# Appendix A. Orbital-motion-limited floating potential and charge of a dust grain

## A.1 Premises and conventions

SI units are used, $e>0$ is the elementary charge, and temperatures are in energy units. The distance from the centre of the grain is $r$. The electrostatic potential $\phi(r)$ vanishes far from the grain, and its value on the surface is $\phi_a$. The grain is said to *float* when it collects positive and negative charge at equal rates, so that its charge $Q$ is steady. The derivation rests on six premises.

**P1 (grain).** The grain is a sphere of radius $a$, at rest and isolated in an unbounded plasma, with no applied electric or magnetic field. Its charge is treated as a continuous variable and is spread uniformly over its surface.

**P2 (plasma).** The plasma consists of electrons (mass $m_e$, charge $-e$) and one species of positive ions (mass $m_i$, charge $+e$). Far from the grain their densities are equal, $n_e=n_i=n$, and the approaching particles of species $j$ have the Maxwellian distribution without drift

$$
f_j(v)=n_j\left(\frac{m_j}{2\pi T_j}\right)^{3/2}\exp\left(-\frac{1}{2}\,\frac{m_jv^2}{T_j}\right). \tag{A1}
$$

**P3 (orbits).** The particles move classically, nonrelativistically and without collisions. The force on a particle of charge $q$ is $-q\nabla\phi$, where $\phi$ is the steady, spherically symmetric mean potential.

**P4 (surface).** Every particle that reaches $r=a$ is removed from the plasma and leaves its charge on the grain. The grain emits no charged particles.

**P5 (screening).** The space charge outside the grain is prescribed as $\rho=-\varepsilon_0\phi/\lambda^2$. The screening length $\lambda>a$ is a constant parameter of the model.

**P6 (small grain).** The limit $a/\lambda\to0$ is taken at fixed temperatures and masses. The ratio $a/\lambda$ is kept finite in the intermediate steps, so that its effect on the result can be bounded.

The mean speed of the distribution (A1) is

$$
\bar v_j=\frac{1}{n_j}\int_0^\infty v\,f_j(v)\,4\pi v^2\,dv=\sqrt{\frac{8T_j}{\pi m_j}}. \tag{A2}
$$

Two dimensionless parameters describe the plasma,

$$
\tau=\frac{T_e}{T_i},\qquad \mu=\frac{\bar v_i}{\bar v_e}=\sqrt{\frac{m_eT_i}{m_iT_e}}. \tag{A3}
$$

As a part of P2, the electrons are taken to have the larger mean speed, so that $\mu<1$.

## A.2 Potential around the grain and its relation to the charge

With the space charge of P5, Poisson's equation for $r>a$ reads

$$
\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{d\phi}{dr}\right)=\frac{\phi}{\lambda^2}. \tag{A4}
$$

The left side equals $r^{-1}\,d^2(r\phi)/dr^2$, so $r\phi$ is a linear combination of $\exp(r/\lambda)$ and $\exp(-r/\lambda)$. The condition at infinity removes the growing term, and the condition $\phi(a)=\phi_a$ fixes the coefficient of the other:

$$
\phi(r)=\phi_a\,\frac{a}{r}\,\exp\left(-\frac{r-a}{\lambda}\right). \tag{A5}
$$

By P1 there is no charge inside the grain, and Gauss's law with spherical symmetry makes the interior field zero. The permittivity of the grain therefore does not enter, and a uniformly charged insulating sphere has the same potential as a conducting one. Just outside the surface the radial field is $-\phi'(a)=\phi_a(1/a+1/\lambda)$. Gauss's law, applied to a sphere just enclosing the surface, gives

$$
Q=-4\pi\varepsilon_0a^2\phi'(a)=4\pi\varepsilon_0a\left(1+\frac{a}{\lambda}\right)\phi_a. \tag{A6}
$$

Two properties of (A5) are needed for the orbits. First, for $\phi_a\ne0$ the potential has the sign of $\phi_a$ at every radius, and its magnitude decreases monotonically outward. Second,

$$
r^2|\phi(r)|\ge a^2|\phi_a|\qquad\text{for } a\le r\le\lambda. \tag{A7}
$$

To prove (A7), take the logarithm of the ratio of its two sides, which is $\ln(r/a)-(r-a)/\lambda$. This vanishes at $r=a$, and its derivative $1/r-1/\lambda$ is non-negative up to $r=\lambda$. The logarithm is therefore non-negative on the whole interval.

## A.3 Orbits and collection cross-sections

Consider a particle of mass $m$ and charge $q$ that arrives from infinity with speed $v$ and impact parameter $b$. Its potential energy is $U(r)=q\phi(r)$, with surface value $U_a=q\phi_a$. By P3 the force is central and independent of time, so the energy $E=mv^2/2$ and the angular momentum $L=mvb$ are conserved. The energy splits into radial, centrifugal and potential parts,

$$
E=\frac{m\dot r^2}{2}+\frac{1}{2}\,\frac{L^2}{mr^2}+U(r). \tag{A8}
$$

Since $L^2/m=2Eb^2$, the radial kinetic energy can be written as

$$
\frac{m\dot r^2}{2}=\frac{G(r)-Eb^2}{r^2},\qquad G(r)=r^2\,[E-U(r)]. \tag{A9}
$$

If $Eb^2<G(r)$ for every $r\ge a$, the radial velocity does not vanish on the way in, and the particle reaches the surface. If $Eb^2>G(r)$ at some $r\ge a$, the particle cannot enter that region and turns back before it reaches the surface. Because $G$ is continuous and grows without bound at large $r$, it has a least value $G_{\min}$ on $r\ge a$. For $G_{\min}>0$ the collected particles thus fill a disc of impact parameters with $b^2<G_{\min}/E$; the rim of the disc has no area and does not contribute. For $G_{\min}\le0$ none are collected. The collection cross-section is

$$
\sigma(E)=\frac{\pi}{E}\,\max(G_{\min},0). \tag{A10}
$$

Collection is called *orbital-motion-limited* (OML) when the least value of $G$ lies at the surface, $G_{\min}=G(a)$. The limiting orbit then grazes the grain, and the cross-section depends on the potential through its surface value. The two signs of $U_a$ are treated in turn.

### Repelled particles

Let $U_a>0$. For $E\le U_a$ one has $G(a)\le0$, and the cross-section is zero. For $E>U_a$, the monotonic decrease of $U(r)$ makes both factors of $G$, namely $r^2$ and $E-U(r)$, positive and increasing. The least value lies at $r=a$, and (A10) gives

$$
\sigma(E)=\begin{cases}\pi a^2\left(1-\dfrac{U_a}{E}\right), & E>U_a,\\ 0, & E\le U_a.\end{cases} \tag{A11}
$$

This holds at any value of $a/\lambda$.

### Attracted particles

Let $U_a=-D$, where $D\ge0$ is the depth of the potential well at the surface. Then

$$
G(r)=r^2E+r^2|U(r)|. \tag{A12}
$$

The second term is non-negative, so $G(r)\ge a^2E$ for all $r\ge a$. Also $G_{\min}\le G(a)=a^2(E+D)$. Inserted in (A10), these inequalities bracket the cross-section:

$$
\pi a^2\le\sigma(E)\le\pi a^2\left(1+\frac{D}{E}\right). \tag{A13}
$$

The upper value is the OML cross-section. It is attained when $G(r)\ge G(a)$ at every radius, that is, when no centrifugal barrier outside the grain turns back a particle that has enough radial energy at the surface.

This condition can be examined in two regions. For $a\le r\le\lambda$, the first term of (A12) is at least $a^2E$, and by (A7) the second is at least $a^2D$. Hence $G(r)\ge G(a)$ there at every energy. For $r>\lambda$, the first term by itself exceeds $\lambda^2E$, and this is at least $G(a)$ when $\lambda^2E\ge a^2(E+D)$. Solving the last inequality for $E$ gives

$$
\sigma(E)=\pi a^2\left(1+\frac{D}{E}\right)\qquad\text{for } E\ge E_*=\frac{a^2D}{\lambda^2-a^2}. \tag{A14}
$$

Any barrier is thus confined to energies below $E_*$, and $E_*$ tends to zero with $a/\lambda$ at fixed $D$.

## A.4 Collection rates

Far from the grain, the particles of species $j$ with velocities in an element $d^3v$ form a uniform beam of flux density $v f_j\,d^3v$. In a steady state without collisions, those aimed within the area $\sigma$ are absorbed at the rate at which they arrive. By spherical symmetry $\sigma$ does not depend on the direction of the beam. The number collected per unit time is therefore

$$
R_j=\int_0^\infty \sigma\,v\,f_j(v)\,4\pi v^2\,dv. \tag{A15}
$$

Substitute $u=E/T_j$, for which $v^3dv=2(T_j/m_j)^2\,u\,du$. The constant factors combine to

$$
8\pi n_j\left(\frac{m_j}{2\pi T_j}\right)^{3/2}\left(\frac{T_j}{m_j}\right)^2=n_j\sqrt{\frac{8T_j}{\pi m_j}}=n_j\bar v_j,
$$

and the rate becomes

$$
R_j=n_j\bar v_j\int_0^\infty\sigma(uT_j)\,u\,\exp(-u)\,du. \tag{A16}
$$

For an uncharged grain $\sigma=\pi a^2$, the integral of $u\exp(-u)$ is 1, and $R_j=\pi a^2n_j\bar v_j$.

### Sign of the floating potential

Suppose that $\phi_a\ge0$. The electrons are then attracted or undeflected, and the lower bound in (A13) gives $R_e\ge\pi a^2n\bar v_e$. The ions are repelled or undeflected, so their cross-section is at most $\pi a^2$, and $R_i\le\pi a^2n\bar v_i$. Since $\mu<1$, it follows that $R_e>R_i$, and the grain cannot float. A floating grain therefore has a negative potential. From here on write

$$
\phi_a=-\frac{yT_e}{e},\qquad y\ge0, \tag{A17}
$$

where $y$ is a variable whose floating value is to be found.

### Electrons

The electrons are repelled, with $U_a=yT_e$. Inserting (A11) in (A16) and shifting the variable to $s=u-y$ gives

$$
\int_y^\infty(u-y)\exp(-u)\,du=\exp(-y)\int_0^\infty s\exp(-s)\,ds=\exp(-y),
$$

so that

$$
R_e=\pi a^2n\bar v_e\exp(-y). \tag{A18}
$$

### Ions

The ions are attracted, with $D=yT_e$, and the well depth in units of their temperature is $w=D/T_i=\tau y$. With the OML cross-section at all energies, the integral in (A16) is $\pi a^2$ times

$$
\int_0^\infty(u+w)\exp(-u)\,du=1+w,
$$

and the OML ion rate is

$$
R_i^{\mathrm{OML}}=\pi a^2n\bar v_i\,(1+\tau y). \tag{A19}
$$

At finite $a/\lambda$, write the ion rate as $R_i=(1-\delta)R_i^{\mathrm{OML}}$, which defines the fraction $\delta$ lost to barriers. The upper bound in (A13) shows that $\delta\ge0$. By (A14) the loss comes from ions with $u<x$, where $x=E_*/T_i$, and it cannot exceed the whole OML contribution of those ions. Therefore

$$
\delta\le\frac{1}{1+w}\int_0^x(u+w)\exp(-u)\,du=1-\left(1+\frac{x}{1+w}\right)\exp(-x).
$$

The right side is at most $1-\exp(-x)$, which is at most $x$. With $E_*$ from (A14),

$$
0\le\delta\le\frac{\tau y\,a^2}{\lambda^2-a^2}. \tag{A20}
$$

In the limit P6 the fraction $\delta$ vanishes at every fixed $y$, and the ion rate is (A19).

## A.5 Floating potential and charge

By P4, each collected ion adds $+e$ to the grain and each collected electron adds $-e$:

$$
\frac{dQ}{dt}=e\,(R_i-R_e). \tag{A21}
$$

Let $z$ denote the value of $y$ at which the right side vanishes in the limit P6. Equating (A18) and (A19) gives

$$
\pi a^2n\bar v_e\exp(-z)=\pi a^2n\bar v_i\,(1+\tau z).
$$

The area $\pi a^2$ and the common density $n$ cancel. Division by $\bar v_e$ leaves $\exp(-z)=\mu(1+\tau z)$, or, written out with (A3),

$$
\boxed{\;\exp(-z)=\sqrt{\frac{m_eT_i}{m_iT_e}}\left(1+z\,\frac{T_e}{T_i}\right)\;} \tag{A22}
$$

The floating potential follows from (A17). The charge follows from (A6), in which the factor $1+a/\lambda$ tends to 1:

$$
\boxed{\;\phi_a=-\frac{zT_e}{e},\qquad Q=-\frac{4\pi\varepsilon_0a\,zT_e}{e}\;} \tag{A23}
$$

Equations (A22) and (A23) hold under P1–P6, and the screening length has dropped out of both.

### Existence and uniqueness

Taking logarithms turns (A22) into $F(z)=0$, where

$$
F(y)=y+\ln(1+\tau y)+\ln\mu,\qquad F'(y)=1+\frac{\tau}{1+\tau y}>1. \tag{A24}
$$

The function $F$ is the logarithm of $R_i^{\mathrm{OML}}/R_e$. It is continuous and strictly increasing for $y\ge0$. At $y=0$ it equals $\ln\mu$, which is negative. At $y=\ln(1/\mu)$ its first and last terms cancel, and the remaining logarithm is positive. Hence (A22) has a single positive root, and it lies in the interval $0<z<\ln(1/\mu)$.

### Closed form

Put $p=z+1/\tau$, so that $1+\tau z=\tau p$ and $\exp(-z)=\exp(1/\tau)\exp(-p)$. Equation (A22) becomes

$$
p\exp(p)=\frac{\exp(1/\tau)}{\mu\tau}.
$$

The right side is positive, so the real solution is given by the principal branch $W_0$ of the Lambert function, defined by $W_0(\xi)\exp[W_0(\xi)]=\xi$. Thus

$$
z=W_0\!\left(\frac{\exp(1/\tau)}{\mu\tau}\right)-\frac1\tau,\qquad \mu\tau=\sqrt{\frac{m_eT_e}{m_iT_i}}. \tag{A25}
$$

### Dependence on the parameters

The root is fixed by the two ratios $T_e/T_i$ and $m_i/m_e$. The floating potential is therefore independent of the grain radius and of the plasma density, and the charge is proportional to the radius. The number of excess electrons on the grain is

$$
Z_d=\frac{|Q|}{e}=\frac{4\pi\varepsilon_0a\,zT_e}{e^2}. \tag{A26}
$$

At fixed temperatures, $d\ln\mu=-\tfrac{1}{2}\,d\ln m_i$. Differentiating $F(z)=0$ gives $F'(z)\,dz+d\ln\mu=0$, and so

$$
\frac{\partial z}{\partial\ln m_i}=\frac{1}{2}\,\frac{1+\tau z}{1+\tau+\tau z}. \tag{A27}
$$

This derivative is positive and less than one half. Heavier ions make the grain more negative, and doubling the ion mass raises $z$ by less than $\ln\sqrt{2}$.

The root $z$ falls slowly as $\tau$ increases from 1, and at every temperature ratio it is larger for heavier ions. The curves show (A25) against $\tau=T_e/T_i$, with the ion mass fixed at that of $\mathrm{H^+}$, $\mathrm{He^+}$, $\mathrm{Ar^+}$ or $\mathrm{Cl_2^+}$. The vertical line marks the ratio $\tau$ = 60 used in Section A.9, at which $\mathrm{Cl_2^+}$ gives $z$ = 2.80.

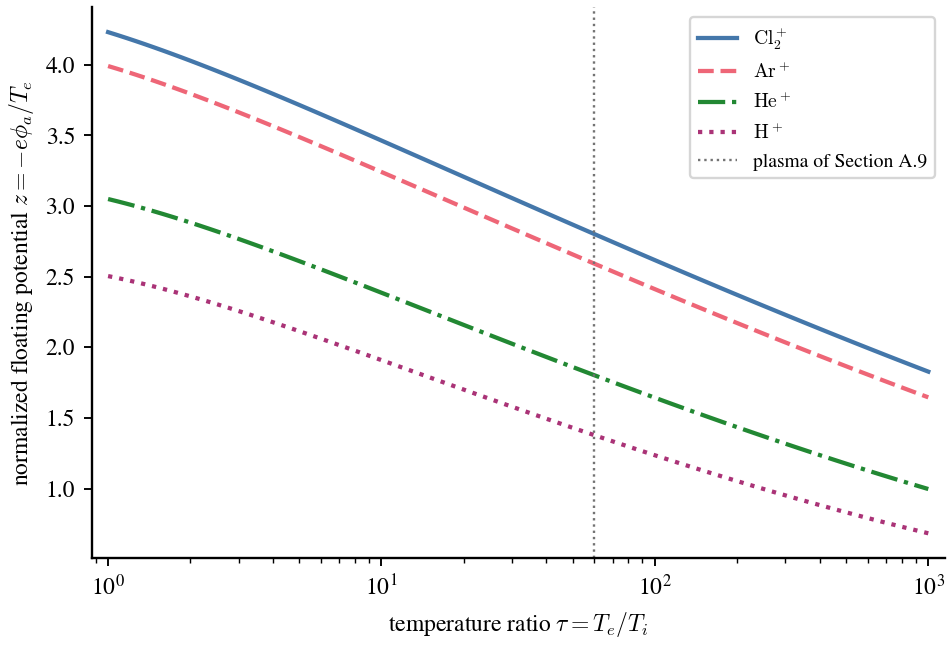

## A.6 Bound for a finite ratio of radius to screening length

Let $z_\lambda$ be the value of $y$ in any floating state of the model P1–P5 at finite $a/\lambda$. The ion rate now carries the factor $1-\delta$, and the balance $R_e=R_i$ reads

$$
F(z_\lambda)=-\ln(1-\delta), \tag{A28}
$$

with $\delta$ evaluated at $y=z_\lambda$. To use (A20), an upper limit on $z_\lambda$ is needed first. The lower bound in (A13) gives $R_i\ge\pi a^2n\bar v_i$. With (A18), the balance then requires $\exp(-z_\lambda)\ge\mu$, that is, $z_\lambda\le\ln(1/\mu)$. Consequently

$$
\delta\le\delta_m=\frac{\tau a^2}{\lambda^2-a^2}\,\ln\frac1\mu. \tag{A29}
$$

Take $a/\lambda$ small enough that $\delta_m<1$. The right side of (A28) then lies between 0 and $-\ln(1-\delta_m)$. Since $F(z)=0$ and $F'>1$, the mean value theorem gives

$$
0\le z_\lambda-z\le\Delta,\qquad \Delta=-\ln(1-\delta_m). \tag{A30}
$$

The corresponding charge $Q_\lambda$ is given by (A6) with its full factor $1+a/\lambda$. Its ratio to the charge $Q$ of (A23) is $(1+a/\lambda)\,z_\lambda/z$, so that

$$
1\le\frac{Q_\lambda}{Q}\le\left(1+\frac a\lambda\right)\left(1+\frac{\Delta}{z}\right). \tag{A31}
$$

Both upper bounds close on the OML result as $a/\lambda\to0$. Within the model, the conditions $a/\lambda\ll1$, $\delta_m\ll1$ and $\delta_m\ll z$ are thus sufficient for (A23) to give the potential and the charge with a small relative error.

## A.7 Stability and relaxation time

For this section add the premise that the charge changes slowly enough for the rates (A18) and (A19) to follow the instantaneous potential. In the limit P6 the charge is $-4\pi\varepsilon_0a\,yT_e/e$. Inserting this in (A21) gives

$$
\frac{dy}{dt}=\frac{e^2an\bar v_i}{4\varepsilon_0T_e}\left[\frac{\exp(-y)}{\mu}-1-\tau y\right]. \tag{A32}
$$

The bracket decreases strictly with $y$ and vanishes at $y=z$. It is therefore positive below the root and negative above it. From any initial value $y\ge0$, including that of an uncharged grain, $y$ approaches $z$ monotonically, and the floating state is stable.

The derivative of the bracket at the root is $-\exp(-z)/\mu-\tau$, which by (A22) equals $-(1+\tau+\tau z)$. To first order in $y-z$, a displacement therefore decays as $\exp(-t/t_c)$, with

$$
t_c=\frac{4\varepsilon_0T_e}{e^2an\bar v_i\,(1+\tau+\tau z)}. \tag{A33}
$$

The density, which cancels from the floating potential, sets the rate at which that potential is reached: $t_c$ is inversely proportional to the product $an$.

## A.8 Plasma with negative ions

Now widen P2 to include singly charged Maxwellian negative ions of density $n_-$, mean speed $\bar v_-$ and temperature $T_-\le T_e$. Neutrality far from the grain requires $n_i=n_e+n_-$. Define the electron fraction $\eta=n_e/n_i$ and take $\mu<\eta\le1$. Then $n_e\bar v_e>n_i\bar v_i$, and the argument of Section A.4 again makes the floating potential negative.

The negative ions are repelled with $U_a=yT_e$. The steps that led to (A18) give their rate as $R_-=\pi a^2n_-\bar v_-\exp(-yT_e/T_-)$. Its ratio to the electron rate is

$$
\chi(y)=\frac{1-\eta}{\eta}\,\frac{\bar v_-}{\bar v_e}\,\exp\left[-y\left(\frac{T_e}{T_-}-1\right)\right], \tag{A34}
$$

which does not increase with $y$. In the limit P6 the balance $R_e(1+\chi)=R_i$ becomes

$$
\eta\exp(-y)\,[1+\chi(y)]=\mu(1+\tau y). \tag{A35}
$$

Let $z_\eta$ be the root obtained when $\chi$ is omitted. That equation is (A22) with $\mu$ replaced by $\mu/\eta$, so (A25) gives

$$
z_\eta=W_0\!\left(\frac{\eta\exp(1/\tau)}{\mu\tau}\right)-\frac1\tau. \tag{A36}
$$

In logarithmic form, $F(z_\eta)=\ln\eta$, whereas the root of (A35) satisfies $F(y)=\ln\eta+\ln[1+\chi(y)]$. Because $F'>1$ and $\chi$ does not increase, the root of (A35) lies above $z_\eta$ by at most $\ln[1+\chi(z_\eta)]$, which is at most $\chi(z_\eta)$. Since $F$ is increasing, $z_\eta<z$ for $\eta<1$. The potential and the charge follow from (A23) with the new root in place of $z$.

## A.9 Numerical illustration: an aluminium oxide flake in a chlorine plasma

A 200 nm aluminium oxide flake above a wafer is represented by a model grain, assumed to be a uniformly charged sphere of that diameter, so that $a$ = 100 nm. It is assumed to lie in the neutral plasma outside the wafer sheath and to satisfy P1–P5. Under these premises no material property of the oxide enters, and the values below are those of the model.

The positive ions are taken to be $\mathrm{Cl_2^+}$, of mass 70.9 amu. The assumed plasma parameters are $T_e$ = 3 eV, $T_i$ = 0.05 eV and $n$ = 1.0 × 10¹⁶ m⁻³, at first with $n_e=n_i$. The screening length is assumed to equal the Debye length of the two species,

$$
\lambda=\left[\frac{ne^2}{\varepsilon_0}\left(\frac1{T_e}+\frac1{T_i}\right)\right]^{-1/2}. \tag{A37}
$$

These inputs give the following values.

| Quantity | Equation | Value |
|---|---|---|
| Temperature ratio $\tau$ | (A3) | 60 |
| Mean electron speed $\bar v_e$ | (A2) | 1.16 × 10⁶ m/s |
| Mean ion speed $\bar v_i$ | (A2) | 416 m/s |
| Speed ratio $\mu$ | (A3) | 3.59 × 10⁻⁴ |
| Screening length $\lambda$ | (A37) | 1.65 × 10⁻⁵ m |
| Size ratio $a/\lambda$ | (A37) | 0.00607 |

Equation (A25) gives $z$ = 2.80. By (A23) the grain floats at $\phi_a$ = −8.40 V and carries the charge $Q$ = −9.35 × 10⁻¹⁷ C, which by (A26) amounts to 584 excess electrons.

At this potential the electron rate is reduced to the fraction $\exp(-z)$ = 0.0607 of its value for an uncharged grain, and the ion rate is raised by the factor $1+\tau z$ = 169. Each species is then collected at the rate 2.21 × 10⁷ s⁻¹. The relaxation time (A33) is $t_c$ = 6.95 × 10⁻⁶ s, which is 176 times the time $\lambda/\bar v_i$ that an ion of mean speed takes to travel one screening length.

For the finite size ratio, (A29) gives $\delta_m$ = 0.0175. By (A30), the normalized floating potential of the model exceeds $z$ by at most $\Delta$ = 0.0177. By (A31), the magnitude of the charge exceeds the OML value by at most 1.24 percent.

Finally, keep the positive-ion density and let $\mathrm{Cl^-}$ ions of mass 35.45 amu replace a part of the electrons, with an assumed electron fraction $\eta$ = 0.1 and an assumed temperature $T_-=T_i$. Equation (A36) gives $z_\eta$ = 1.28, and the collection of negative ions raises this root by at most $\chi(z_\eta)$ = 8.5 × 10⁻³⁶. In the limit P6 the same grain then floats at −3.83 V and carries 266 excess electrons, which is 45.6 percent of its charge in the plasma with $n_e=n_i$.